# Spinning-rotor gauge: scaling and limits of molecular drag

A sphere of radius $a$ and density $\rho$ spins at angular speed $\omega$ in an unbounded gas at rest. Define $\Gamma=-\dot\omega/\omega$ and $\bar c=\sqrt{8kT/(\pi m)}$, with $m$ the molecular mass, $T$ the gas temperature and $p=nkT$ the pressure. The tangential accommodation coefficient $\sigma$ is taken as independent of speed.

## Dimensional analysis

For quasi-steady torque proportional to $\omega$, the moment of inertia gives $\Gamma\propto1/\rho$. With gas viscosity $\mu$, dimensions then require

$$\Gamma=\frac{p}{\rho a\bar c}\,G\!\left(\sigma,\frac{\mu\bar c}{pa}\right).$$

## Free-molecular limit

Tangential wall motion leaves the incident flux $n\bar c/4$ unchanged. Each impact removes mean tangential momentum $\sigma m u$, where $u=\omega a\sin\theta$ and $\theta$ is the polar angle. The shear stress is therefore $\beta u$, with

$$\beta=\frac{\sigma nm\bar c}{4}=\frac{2\sigma p}{\pi\bar c}.$$

Integration over the sphere gives the torque $8\pi\beta a^4\omega/3$. Division by $I\omega$, with $I=8\pi\rho a^5/15$, yields

$$\boxed{\Gamma_{\rm fm}=\frac{10\sigma p}{\pi\rho a\bar c}}$$

Thus $G=10\sigma/\pi$, and $\Gamma_{\rm fm}$ does not depend on $\omega$.

## Adding viscosity

To model collisions, assume steady creeping flow with pressure-independent $\mu$, and a wall stress equal to $\beta$ times the velocity difference between wall and adjacent gas. The flow $u_\phi=A\sin\theta/r^2$ satisfies the Stokes equation. The stress balance at $r=a$ is

$$\frac{3\mu A}{a^3}=\beta\left(\omega a-\frac{A}{a^2}\right).$$

The torque $8\pi\mu A$ then gives

$$\Gamma_g=\frac{\Gamma_{\rm fm}}{1+X},\qquad X=\frac{p}{p_*}=\frac{2\sigma ap}{3\pi\mu\bar c}.$$

The leading corrections of this model are

- $X\ll1$: $\Gamma_g\simeq\Gamma_{\rm fm}(1-X)$;
- $X\gg1$: $\Gamma_g\simeq\dfrac{15\mu}{\rho a^2}\left(1-\dfrac1X\right)$.

The asymptotes meet at $X=1$. Each row varies one parameter and holds the others, including $\mu$, fixed.

| Parameter | $\Gamma_g$ at $X\ll1$ | $\Gamma_g$ at $X\gg1$ | Formal crossover |
|---|---|---|---|
| $p$ | small $p$: $p^1$ | large $p$: $p^0$ | $p/X$ |
| $a$ | small $a$: $a^{-1}$ | large $a$: $a^{-2}$ | $a/X$ |
| $\sigma$ | small $\sigma$: $\sigma^1$ | large $\sigma$: $\sigma^0$ | $\sigma/X$ |
| $m$ | small $m$: $m^{1/2}$ | large $m$: $m^0$ | $m/X^2$ |
| $T$ | large $T$: $T^{-1/2}$ | small $T$: $T^0$ | $TX^2$ |
| $\mu$ | large $\mu$: $\mu^0$ | small $\mu$: $\mu^1$ | $\mu X$ |

Density enters $\Gamma_g$ as $\rho^{-1}$ on both sides.

## Residual drag

Add a constant gas-independent rate $\Gamma_0$, so that $\Gamma=\Gamma_0+\Gamma_g$. With $p_0=\pi\rho a\bar c\,\Gamma_0/(10\sigma)$,

$$\frac{\Gamma}{\Gamma_{\rm fm}}=\frac{p_0}{p}+\frac1{1+X}\simeq1+\frac{p_0}{p}-X$$

for small $X$. At low pressure, $\Gamma\simeq\Gamma_0(1+p/p_0)$. Residual and gas drag are equal at $p=p_0(1+X)$.

## Steel ball in argon

Take $p=$ 0.1 Pa, $T=$ 300 K, $m=$ 39.95 amu and $a=$ 2 mm. Assumed model parameters are $\rho=$ 7800 kg/m³, $\sigma=$ 1, $\mu=$ 2 × 10⁻⁵ Pa s and $\Gamma_0=$ 10⁻⁷ s⁻¹.

| Model result | Value |
|---|---|
| $\bar c$ | 399 m/s |
| $\Gamma_{\rm fm}$ | 5.12 × 10⁻⁵ s⁻¹ |
| $1/\Gamma_{\rm fm}$ | 1.95 × 10⁴ s |
| Viscous crossover $p_*$ | 18.8 Pa |
| Crossover radius $a/X$ | 0.376 m |
| Residual-drag scale $p_0$ | 1.95 × 10⁻⁴ Pa |
| Viscous correction $-X$ | −0.532 % |
| Residual correction $p_0/p$ | +0.195 % |

The operating pressure lies between $p_0$ and $p_*$. The formal crossover $\sigma/X$ exceeds 1, so varying $\sigma$ between 0 and 1 does not reach it. Inverting the boxed law with the total rate $\Gamma$ gives an apparent pressure of 0.09967 Pa, below the true pressure because the viscous correction outweighs the residual drag.

The total rate $\Gamma$ levels off at both ends of the pressure range, towards $\Gamma_0$ well below $p_0$ and towards the viscous limit $15\mu/(\rho a^2)=$ 0.00962 s⁻¹ well above $p_*$. In between it runs along the free-molecular line $\Gamma_{\rm fm}\propto p$. Both curves are for the steel ball in argon, with only $p$ varied and $T$, $m$, $a$ and the assumed model parameters held at the values above.

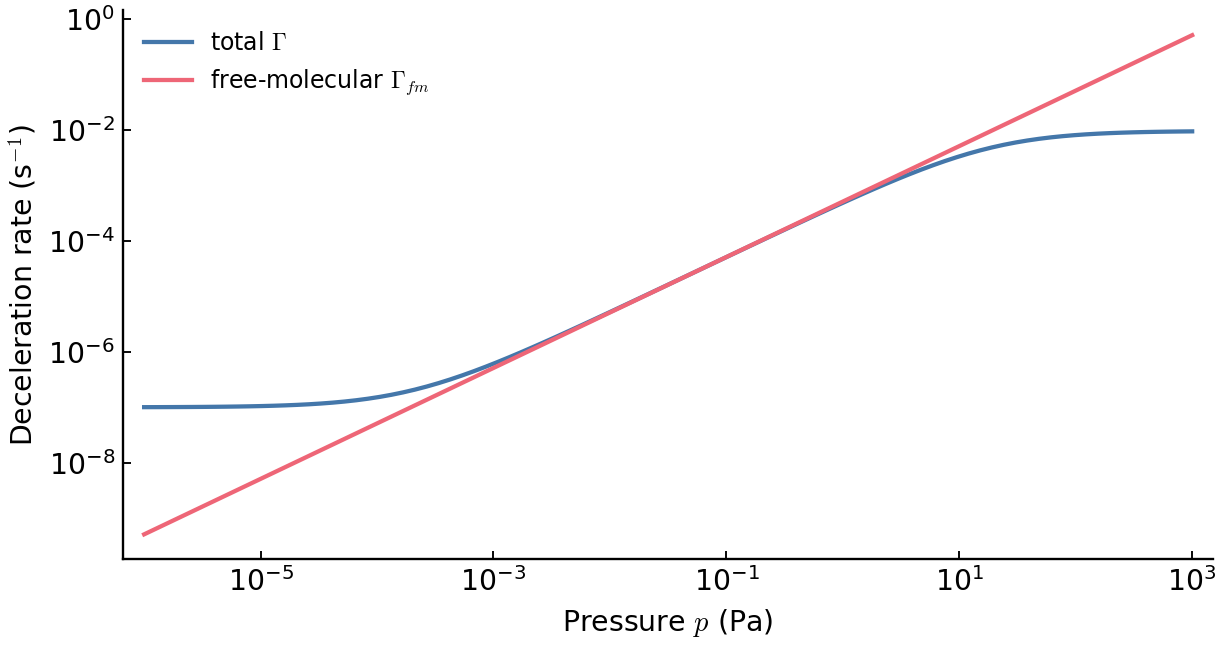

